# Applied field and gap bias from the voltages of floating mask lines

## Problem

A mask carries five pairs of parallel molybdenum silicide test lines. Each line has a drawn width $w$ of 100 µm. Pair 3, the reference pair, has a drawn gap of 1 µm; the drawn gaps $g_i$ of all five pairs are listed below. Patterning has moved every edge into its line by the same unknown distance $\delta/2$, so each gap is wider, and each line narrower, than drawn by the bias $\delta$.

The lines are unconnected and carry no net charge. The mask lies in a uniform field of unknown strength $E_0$, directed in the mask plane at right angles to the lines. The table gives the voltage between the two lines of each pair. The readings were made up for this exercise and are rounded to the millivolt.

| Pair $i$ | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| $g_i$ (µm) | 0.25 | 0.5 | 1 | 2 | 4 |
| $V_i$ (V) | 1.935 | 2.080 | 2.271 | 2.522 | 2.865 |

Each reading has an independent Gaussian error with a standard deviation $\sigma$ of 2 mV, rounding included. The instrument also has a gain error and a zero offset, both common to all readings. They have zero mean and standard uncertainties of 1 % and 5 mV, and they are independent of each other and of the reading errors.

1. Derive the voltage of a pair and its narrow-gap limit.
2. Find how the voltage responds to the bias.
3. Infer $E_0$ and $\delta$, and test the fit.
4. Derive how the reading errors carry into $E_0$ and $\delta$.
5. Find the field at the centre of the reference gap, and give the full error budget.

## Model and conventions

The lines are infinitely long conducting strips of zero thickness in electrostatic equilibrium. They occupy $a<|x|<b$ in the plane $y=0$, with

$$a=\frac{g+\delta}{2},\qquad b=w+\frac{g-\delta}{2},\qquad -g<\delta<w. \tag{1}$$

Vacuum fills $y>0$, and a uniform insulator of relative permittivity $\varepsilon_r$ fills $y<0$. Far from the strips the field is $E_0$ along $+x$ in both half-spaces. Each pair is treated as isolated from the others, and a reading draws no charge. The voltage $V$ is the potential of the left strip minus that of the right strip. All results below hold under these premises.

The complete elliptic integrals of modulus $k$ are

$$K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}},\qquad \mathcal E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\theta}\,d\theta .$$

We set $k=a/b$ and $k'^2=1-a^2/b^2$, and write $K,\mathcal E$ for the integrals of modulus $k$ and $K',\mathcal E'$ for those of modulus $k'$.

## Solution

### 1. Voltage of a pair

In a charge-free uniform medium the complex field $F=E_x-iE_y$ is an analytic function of $z=x+iy$. It must tend to $E_0$ at infinity and have $E_x=0$ on the strips, and the field energy near each edge must be finite. Take

$$F(z)=E_0\,\frac{z^2-c^2}{\sqrt{(z^2-a^2)(z^2-b^2)}}, \tag{2}$$

with a real constant $c$, with the cuts along the strips, and with the branch on which the root tends to $z^2$ at infinity. The inverse square roots at the edges have finite energy.

On the real axis the root is positive for $|x|>b$ and negative in the gap. There $F$ is real and $E_y=0$, so the normal displacement is continuous across the bare interface for any $\varepsilon_r$.

On the upper face of the right strip the root equals $i\sqrt{(x^2-a^2)(b^2-x^2)}$, and on the lower face it has the opposite sign. Hence $F$ is imaginary and $E_x=0$, as required. The free charge per unit area of that strip, both faces together, is

$$\rho_s(x)=\varepsilon_0(1+\varepsilon_r)E_0\,\frac{x^2-c^2}{\sqrt{(x^2-a^2)(b^2-x^2)}},$$

and the left strip carries $\rho_s(-x)=-\rho_s(x)$.

**Neutrality fixes $c$.** The substitution $x^2=b^2(1-k'^2\sin^2\theta)$ gives

$$\int_a^b\frac{(x^2-c^2)\,dx}{\sqrt{(x^2-a^2)(b^2-x^2)}}=b\,\mathcal E'-\frac{c^2K'}{b}.$$

This vanishes for

$$c^2=b^2\,\frac{\mathcal E'}{K'}. \tag{3}$$

Since $c^2$ is a weighted mean of $x^2$ over the strip, $a<c<b$. All conditions are now met, and by the uniqueness theorem for conductors of given charge, (2) is the field.

**The gap integral gives $V$.** In the gap

$$E_x=E_0\,\frac{c^2-x^2}{\sqrt{(a^2-x^2)(b^2-x^2)}}. \tag{4}$$

With $x=a\sin\theta$ and (3),

$$V=\int_{-a}^{a}E_x\,dx=2E_0\left[\frac{c^2K}{b}-b(K-\mathcal E)\right]=\frac{2E_0b}{K'}\left(\mathcal E'K+\mathcal EK'-KK'\right).$$

By Legendre's relation the last bracket equals $\pi/2$, so

$$\boxed{V=\frac{\pi E_0b}{K(k')}} \tag{5}$$

Neither $\varepsilon_r$ nor any property of the silicide appears in (5), so the unknowns are $E_0$ and $\delta$.

**Narrow gap.** For $a\ll b$, split the integral

$$K'=b\int_a^b\frac{dx}{\sqrt{(x^2-a^2)(b^2-x^2)}}$$

at a point $x_0$ with $a\ll x_0\ll b$. In this limit the inner part is $\int_a^{x_0}dx/\sqrt{x^2-a^2}\to\ln(2x_0/a)$. The outer part is $\int_{x_0}^b b\,dx/(x\sqrt{b^2-x^2})\to\ln(2b/x_0)$. The point $x_0$ drops out of the sum, leaving

$$K'\to L\equiv\ln\frac{4b}{a},\qquad V\to\frac{\pi E_0b}{\ln(4b/a)}. \tag{6}$$

### 2. Response to the bias

The derivatives of the complementary integrals are

$$\frac{dK'}{dk}=-\frac{\mathcal E'-k^2K'}{k\,k'^2},\qquad \frac{d\mathcal E'}{dk}=\frac{k\,(K'-\mathcal E')}{k'^2}.$$

The first of these, with (3) and (5), gives

$$\eta\equiv\frac{\partial\ln V}{\partial\ln a}=\frac{\mathcal E'-k^2K'}{k'^2K'}=\frac{c^2-a^2}{b^2-a^2}.$$

The voltage is homogeneous of degree one in $a$ and $b$, so $\partial\ln V/\partial\ln b=1-\eta$. By (1), $da/d\delta=1/2$ and $db/d\delta=-1/2$. Therefore

$$q\equiv\frac{\partial\ln V}{\partial\delta}=\frac{\eta}{2a}-\frac{1-\eta}{2b}=\frac{c^2-ab}{2ab\,(b-a)}. \tag{7}$$

For a narrow gap $\mathcal E'\to1$ and $c^2\to b^2/L$, so $q\to1/[(g+\delta)L]$. A change of $E_0$ alters all five voltages by the same fraction, whereas a change of $\delta$ alters them by fractions that depend on the gap. This difference separates the two unknowns.

### 3. Inference of the parameters

**Starting value.** The ratio of two readings does not contain $E_0$. For a first estimate use (6) with $b$ held at its drawn value $b_i^0=w+g_i/2$:

$$\frac{V_5}{V_1}=\frac{b_5^0}{b_1^0}\,\frac{L_1}{L_5},\qquad L_i=\ln\frac{8b_i^0}{g_i+\delta}.$$

The logarithmic derivative of the right side with respect to $\delta$ is

$$\frac{1}{(g_5+\delta)L_5}-\frac{1}{(g_1+\delta)L_1}.$$

The function $s\ln(8b/s)$ increases with $b$, and it increases with $s$ while the logarithm exceeds 1. The derivative is therefore negative as long as both logarithms exceed 1, and the equation has at most one root in that range. The measured ratio 1.481 gives a starting value $\delta_s$ of 117 nm.

**Fit to all readings.** Write (5) as $V_i=E_0f_i(\delta)$, with $f_i=\pi b_i/K_i'$ and with $a_i,b_i$ from (1). The gain error and the offset are set to their mean, zero, until part 5. For independent Gaussian errors of equal size, the likelihood is greatest at the minimum of

$$\chi^2=\frac{1}{\sigma^2}\sum_i\left(V_i-E_0f_i\right)^2 .$$

The condition $\partial\chi^2/\partial E_0=0$ gives

$$E_0=\frac{\sum_iV_if_i}{\sum_if_i^2}. \tag{8}$$

Since $df_i/d\delta=f_iq_i$, the condition $\partial\chi^2/\partial\delta=0$ reads $\sum_i(V_i-E_0f_i)f_iq_i=0$. Inserting (8) leaves one equation for $\delta$:

$$\frac{\sum_iV_if_iq_i}{\sum_iV_if_i}=\frac{\sum_if_i^2q_i}{\sum_if_i^2}. \tag{9}$$

Solving (9) numerically between $\delta_s/2$ and $2\delta_s$ gives $\delta$ = 119.9 nm. Equation (8) then gives $E_0$ = 47.30 kV/m. The fitted voltages $\hat V_i=E_0f_i$ and the sensitivities (7) follow.

| Pair | $a_i$ (µm) | $K_i'$ | $\hat V_i$ (V) | $V_i-\hat V_i$ (mV) | $q_i$ (µm⁻¹) |
|---|---|---|---|---|---|
| 1 | 0.185 | 7.6798 | 1.9363 | -1.3 | 0.3477 |
| 2 | 0.310 | 7.1647 | 2.0781 | 1.9 | 0.2209 |
| 3 | 0.560 | 6.5758 | 2.2698 | 1.2 | 0.1316 |
| 4 | 1.060 | 5.9427 | 2.5241 | -2.1 | 0.0752 |
| 5 | 2.060 | 5.2884 | 2.8645 | 0.5 | 0.0419 |

At these dimensions the narrow-gap form (6) exceeds (5) by 6.6 parts per million for the reference pair and by 83 parts per million for pair 5. Both differences are smaller than the reading error.

**Test of the fit.** The minimum is $\chi^2$ = 2.9, with $5-2=3$ degrees of freedom. In the $\chi^2$ distribution a larger value has probability 0.41, so the readings are consistent with the model.

Forcing $\delta=0$ and fitting $E_0$ by (8) gives $\chi^2$ = 1490 with 4 degrees of freedom, which rejects the drawn dimensions. Using the reference reading by itself with its drawn dimensions would overestimate $E_0$ by 1.7 %.

The figure compares the field $V_i/f_i$ that each reading gives with the drawn dimensions and with the fitted bias of 119.9 nm, for lines of drawn width 100 µm. With the bias, all five pairs agree on $E_0$ = 47.30 kV/m. Without it, the inferred field is too high by an amount that grows from 0.5 % for the widest gap to 5.0 % for the narrowest, following the curve $E_0f(\delta)/f(0)$ predicted by (5).

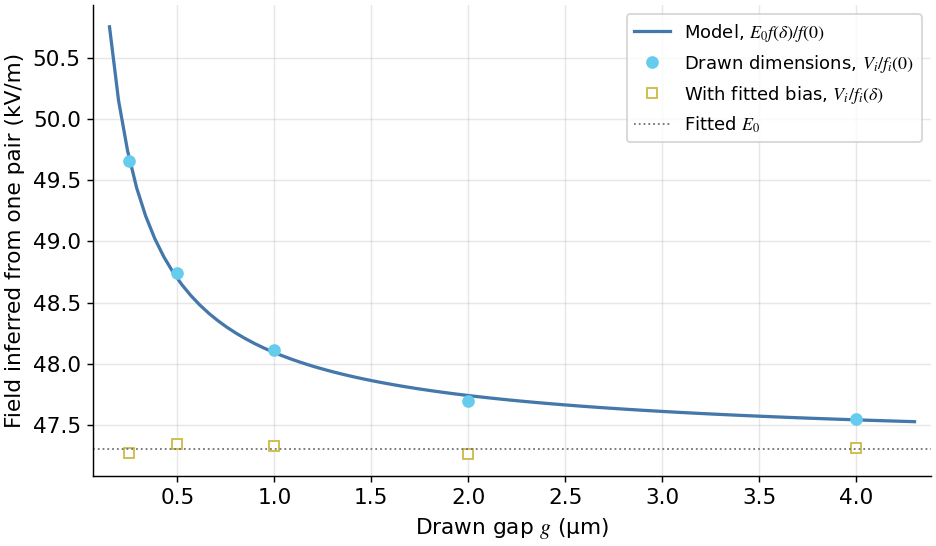

### 4. Propagation of the reading errors

Work to first order in the errors. Let the readings change by the fractions $u_i=\Delta V_i/\hat V_i$, and let the inferred parameters change by $e=\Delta E_0/E_0$ and $\Delta\delta$. The fitted voltages then change by the fractions $e+q_i\Delta\delta$, and the fit minimises

$$\sum_ip_i\,(u_i-e-q_i\Delta\delta)^2,\qquad p_i=\frac{\hat V_i^2}{\sigma^2}.$$

Define

$$P=\sum_ip_i,\qquad \bar q=\frac1P\sum_ip_iq_i,\qquad S=\sum_ip_i(q_i-\bar q)^2 .$$

Write $e+q_i\Delta\delta=(e+\bar q\,\Delta\delta)+(q_i-\bar q)\Delta\delta$. Because $\sum_ip_i(q_i-\bar q)=0$, the two normal equations decouple:

$$e+\bar q\,\Delta\delta=\bar u\equiv\frac1P\sum_ip_iu_i,\qquad \Delta\delta=\frac1S\sum_ip_i(q_i-\bar q)\,u_i. \tag{10}$$

For the reading errors the $u_i$ are independent and have variances $1/p_i$. Hence

$$\operatorname{var}\bar u=\frac1P,\qquad \operatorname{var}\Delta\delta=\frac1S,\qquad \operatorname{cov}(\bar u,\Delta\delta)=\frac{\sum_ip_i(q_i-\bar q)}{PS}=0 .$$

Now take any quantity of the form $Q=E_0\,G(\delta)$, and let $\lambda=d\ln G/d\delta$. Its fractional change is $e+\lambda\Delta\delta$, so

$$\frac{\Delta Q}{Q}=\bar u+(\lambda-\bar q)\,\Delta\delta,\qquad \left(\frac{\sigma_Q}{Q}\right)^2=\frac1P+\frac{(\lambda-\bar q)^2}{S}. \tag{11}$$

The applied field is the case $\lambda=0$. With $\operatorname{cov}(e,\Delta\delta)=-\bar q/S$, the standard errors and the correlation coefficient $r$ are

$$\sigma_\delta=\frac{1}{\sqrt S},\qquad \frac{\sigma_{E_0}}{E_0}=\sqrt{\frac1P+\frac{\bar q^2}{S}},\qquad r=-\frac{\bar q\,\sigma_\delta}{\sigma_{E_0}/E_0}. \tag{12}$$

The fitted values give $P$ = 6.95 × 10⁶, $\bar q$ = 0.135 µm⁻¹ and $S$ = 7.38 × 10⁴ µm⁻². It follows that $\sigma_\delta$ = 3.7 nm, $\sigma_{E_0}$ = 0.030 kV/m and $r$ = −0.80.

The correlation is negative because a wider gap and a stronger field both raise the voltages, so an excess in one is offset by a deficit in the other. If all five gaps were equal, $S$ would vanish and the two parameters could not be separated.

### 5. Gap field and error budget

Setting $x=0$ in (4) gives the field at the centre of a gap:

$$E_c=E_0\,\frac{c^2}{ab}=E_0\,\frac{\mathcal E'}{kK'}=\frac{\mathcal E'\,V}{\pi a}. \tag{13}$$

For a narrow gap this tends to $2/\pi$ times the mean gap field $V/(2a)$. For the reference pair $E_c$ = 1.290 V/µm, which is 27.3 times the applied field.

Equation (13) has the form $E_0G(\delta)$. The derivatives of part 2 give $d\ln K'/d\ln k=-\eta$ and $d\ln\mathcal E'/d\ln k=(1-\eta)a^2/c^2$. Also $d\ln k/d\delta=(a+b)/(2ab)$. Together these yield

$$\lambda=-(1-\eta)\left(1-\frac{a^2}{c^2}\right)\frac{a+b}{2ab}. \tag{14}$$

For the reference pair $\lambda$ = −0.761 µm⁻¹. By (11) the reading errors give $E_c$ a relative standard error of 0.33 %.

**Gain error.** A common fractional error $\gamma$ means $u_i=\gamma$ for every pair. Equation (10) then gives $\bar u=\gamma$ and $\Delta\delta=0$. The gain error passes in full into $E_0$ and $E_c$, and it leaves the bias unchanged.

**Zero offset.** A common offset $V_0$ means $u_i=V_0/\hat V_i$. These fractions differ from pair to pair, and (10) gives

$$\bar u=\frac{V_0}{P}\sum_i\frac{p_i}{\hat V_i},\qquad \Delta\delta=\frac{V_0}{S}\sum_i\frac{p_i(q_i-\bar q)}{\hat V_i}.$$

The part of the offset that the fit does not absorb raises the mean of $\chi^2$ by $\sum_ip_i(u_i-e-q_i\Delta\delta)^2$. For an offset of 5 mV this is 0.055. That is less than a tenth of $\sqrt6$, the standard deviation of $\chi^2$ with 3 degrees of freedom. The good fit in part 3 therefore does not rule out such an offset, and it must enter the budget.

**Budget.** The first row below lists standard deviations. The next two list the signed shifts caused by a positive error of one standard uncertainty. The three sources are independent and add in quadrature.

| Source | $\delta$ (nm) | $E_0$ (%) | $E_c$ (%) |
|---|---|---|---|
| Reading errors | 3.7 | 0.06 | 0.33 |
| Gain | 0 | 1.00 | 1.00 |
| Offset | 2.8 | 0.17 | -0.04 |
| Combined | 4.6 | 1.02 | 1.05 |

The gain is the largest source of uncertainty in both fields, and the reading errors are the largest source in the bias. With combined standard uncertainties, the results are:

- Applied field: $E_0$ = (47.30 ± 0.48) kV/m.
- Bias: $\delta$ = (119.9 ± 4.6) nm, so the reference gap is 1.120 µm wide.
- Field at the centre of the reference gap: $E_c$ = (1.290 ± 0.014) V/µm.